# Tie-line criterion in metal–silicon–oxygen systems

A metal M forms an oxide MO$_y$ and a silicide MSi$_x$, with $x,y>0$. Two pairs of phases can be built from the same atoms: MO$_y$ with Si, and MSi$_x$ with SiO$_2$. The sign of one reaction free energy decides between them.

**Premises and conventions**

- Temperature $T$ and pressure $P$ are fixed. Equilibrium is the state of lowest Gibbs energy for the given atoms.
- Every phase is a bulk phase of fixed composition. Interface and strain energies are left out.
- $G_1, G_2, G_3, G_4$ are the molar Gibbs energies of MO$_y$, Si, MSi$_x$ and SiO$_2$, per mole of formula units. The amounts are $n_1,\dots,n_4$.
- Two phases share a *tie line* if every mixture of the two is an equilibrium state.
- Problems 1 to 3 admit these four phases as competitors. Problem 4 admits more.

## Problem 1: One reaction links the two pairs

Find all reactions among the four phases, and show that the lines MO$_y$–Si and MSi$_x$–SiO$_2$ cross in the composition triangle.

**Solution.** Let $\nu_i$ be the change in the amount of phase $i$. Conservation of M, O and Si requires

$$\nu_1+\nu_3=0,\qquad y\nu_1+2\nu_4=0,\qquad \nu_2+x\nu_3+\nu_4=0 .$$

Setting $\nu_1=-1$ gives $\nu_3=1$, then $\nu_4=y/2$, then $\nu_2=-(x+y/2)$. If $\nu_1=0$, all the others vanish too. Up to a common factor there is therefore one reaction:

$$\mathrm{MO}_y+\left(x+\tfrac y2\right)\mathrm{Si}\;\rightarrow\;\mathrm{MSi}_x+\tfrac y2\,\mathrm{SiO_2}.$$

Both sides contain the same atoms, $1+x+3y/2$ moles in total. Their common composition is

$$(f_\mathrm{M},f_\mathrm{O},f_\mathrm{Si})=\frac{(1,\;y,\;x+y/2)}{1+x+3y/2}.$$

All four coefficients are nonzero, and each side is a mixture with positive amounts. The common point thus lies inside both line segments, which cross there.

The oxygen fraction $f_\mathrm{O}$ is plotted against the metal fraction $f_\mathrm{M}$ along the two lines for $x=y=2$; the silicon fraction is the remainder. Si and SiO$_2$ lie at the left ends of the lines, MO$_2$ and MSi$_2$ at the right ends. The lines cross at $f_\mathrm{M}=1/6$ and $f_\mathrm{O}=1/3$, the composition that both pairs can make up.

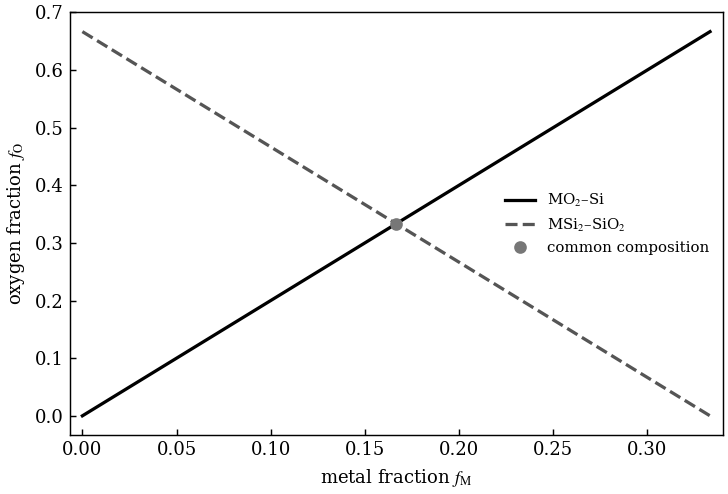

## Problem 2: The sign selects the pair

Express the Gibbs energy through the extent of reaction $\xi$, and find which pair has a tie line.

**Solution.** Starting from amounts $n_i$, the reaction leads to amounts $n_i+\nu_i\xi$. The Gibbs energy is

$$G(\xi)=\sum_i (n_i+\nu_i\xi)G_i=G(0)+\xi\,\Delta G,$$

$$\Delta G=G_3+\tfrac y2G_4-G_1-\left(x+\tfrac y2\right)G_2 .$$

It is linear in $\xi$, and the amounts must stay non-negative.

**Case $\Delta G<0$.** If MO$_y$ and Si are both present, a small positive $\xi$ is possible and lowers $G$. They do not coexist at equilibrium. Now take any mixture of MSi$_x$ and SiO$_2$. By Problem 1, every other four-phase state with the same atoms differs from it by some $\xi$. Since $n_1=-\xi$ cannot be negative, $\xi<0$, and $G$ rises by $\xi\,\Delta G>0$. The mixture is the equilibrium state, so MSi$_x$–SiO$_2$ is a tie line.

**Case $\Delta G>0$.** The same argument with the reaction reversed makes MO$_y$–Si the tie line and excludes coexistence of MSi$_x$ with SiO$_2$.

**Case $\Delta G=0$.** $G$ does not depend on $\xi$. Both pairs, and mixtures of all four phases, are equilibrium states.

The exclusion in the first two cases needs no list of competitors: a state that can lower its Gibbs energy by this reaction is not in equilibrium, whatever other phases exist. The positive statement, that the remaining pair has a tie line, does use the list.

## Problem 3: Check with chemical potentials

Three coexisting phases fix the chemical potentials $\mu_\mathrm{M},\mu_\mathrm{O},\mu_\mathrm{Si}$, counted per mole of atoms. Define the height of the absent phase as its molar Gibbs energy minus the sum of the chemical potentials of its atoms. Find this height for each choice of three phases.

**Solution.** Take MSi$_x$, SiO$_2$ and Si as present. Then

$$\mu_\mathrm{Si}=G_2,\qquad \mu_\mathrm{M}=G_3-xG_2,\qquad \mu_\mathrm{O}=\tfrac12(G_4-G_2).$$

The height of MO$_y$ is

$$G_1-\mu_\mathrm{M}-y\mu_\mathrm{O}=G_1-G_3-\tfrac y2G_4+\left(x+\tfrac y2\right)G_2=-\Delta G .$$

For the other choices, note that the phases present have height zero. The chemical potentials cancel from the balanced reaction, so $\Delta G$ equals $\nu_i$ times the height of the absent phase $i$. Hence:

| Phases present | Absent phase | Height |
|---|---|---|
| MSi$_x$, SiO$_2$, Si | MO$_y$ | $-\Delta G$ |
| MSi$_x$, SiO$_2$, MO$_y$ | Si | $-\Delta G/(x+y/2)$ |
| MO$_y$, Si, SiO$_2$ | MSi$_x$ | $\Delta G$ |
| MO$_y$, Si, MSi$_x$ | SiO$_2$ | $2\Delta G/y$ |

A positive height means that forming the absent phase at these chemical potentials costs Gibbs energy. For $\Delta G<0$ the first two triangles are stable, and they share the side MSi$_x$–SiO$_2$. For $\Delta G>0$ the last two are stable, and they share MO$_y$–Si. This agrees with Problem 2.

## Problem 4: More phases

Let further phases M$_a$O$_b$Si$_c$ exist. Find a sufficient condition for the tie line MSi$_x$–SiO$_2$ to survive.

**Solution.** Measure Gibbs energies from the pure elements at the same $T$ and $P$, and call these formation energies $g$. This shifts all states with the same atoms equally. Silicon has $g=0$, and the reaction energy becomes

$$\Delta G=g(\mathrm{MSi}_x)+\tfrac y2\,g(\mathrm{SiO_2})-g(\mathrm{MO}_y).$$

With MSi$_x$, SiO$_2$ and Si present, $\mu_\mathrm{Si}=0$, $\mu_\mathrm{M}=g(\mathrm{MSi}_x)$ and $\mu_\mathrm{O}=g(\mathrm{SiO_2})/2$. A further phase has the height

$$h=g(\mathrm{M}_a\mathrm{O}_b\mathrm{Si}_c)-a\,g(\mathrm{MSi}_x)-\tfrac b2\,g(\mathrm{SiO_2}).$$

For total amounts $N_\mathrm{M}$ and $N_\mathrm{O}$ of metal and oxygen atoms, any mixture has

$$G=N_\mathrm{M}\mu_\mathrm{M}+N_\mathrm{O}\mu_\mathrm{O}+\sum_i n_ih_i .$$

The first two terms are fixed by the atoms. If $h>0$ for every phase other than MSi$_x$, SiO$_2$ and Si, then for any atoms that these three phases can make up, the minimum contains these three phases alone. Mixtures of MSi$_x$ and SiO$_2$ are then equilibrium states, and the tie line survives.

For another oxide MO$_z$, the height is minus the reaction energy with $y$ replaced by $z$. Each oxide of the metal therefore gets its own sign test.

## Problem 5: WSi$_2$ and SiO$_2$ against WO$_3$ and Si

Consider a model W–Si–O system at 1000 K and 1 bar. Its phases are the three elements and the compounds below, with assumed formation energies. Which tie line exists, and what forms from 1 mol WO$_3$ and 5 mol Si?

| Compound | Assumed $g$ (kJ/mol) |
|---|---|
| WSi$_2$ | −80 |
| W$_5$Si$_3$ | −130 |
| SiO$_2$ | −730 |
| WO$_2$ | −415 |
| WO$_3$ | −590 |

**Solution.** With $x=2$ and $y=3$, the reaction is

$$\mathrm{WO_3}+\tfrac72\,\mathrm{Si}\;\rightarrow\;\mathrm{WSi_2}+\tfrac32\,\mathrm{SiO_2}.$$

Its free energy change is

$$\Delta G=g(\mathrm{WSi_2})+\tfrac32\,g(\mathrm{SiO_2})-g(\mathrm{WO_3}),$$

which is −585 kJ per mole of WO$_3$. The negative sign excludes the WO$_3$–Si tie line. The heights from Problem 4 test the other pair:

| Competing phase | Expression for $h$ | $h$ (kJ/mol) |
|---|---|---|
| WO$_3$ | $-\Delta G$ | 585 |
| WO$_2$ | $g(\mathrm{WO_2})-g(\mathrm{WSi_2})-g(\mathrm{SiO_2})$ | 395 |
| W$_5$Si$_3$ | $g(\mathrm{W_5Si_3})-5g(\mathrm{WSi_2})$ | 270 |
| W | $-g(\mathrm{WSi_2})$ | 80 |
| O$_2$ | $-g(\mathrm{SiO_2})$ | 730 |

All heights are positive, so **WSi$_2$–SiO$_2$ is a tie line of the model**.

One mole of WO$_3$ needs 7/2 mol Si. With 5 mol Si, the oxide is used up. The equilibrium state is 1 mol WSi$_2$, 3/2 mol SiO$_2$ and 3/2 mol Si.

The assumed energies can be wrong by some amount without changing the sign of $\Delta G$. If each of the three values in $\Delta G$ is off by at most $\delta$, then $\Delta G$ is off by at most $(1+\tfrac32+1)\delta=\tfrac72\delta$. The WO$_3$–Si tie line stays excluded as long as

$$\delta<\tfrac27\,|\Delta G| ,$$

that is, for errors below 167 kJ/mol in each value.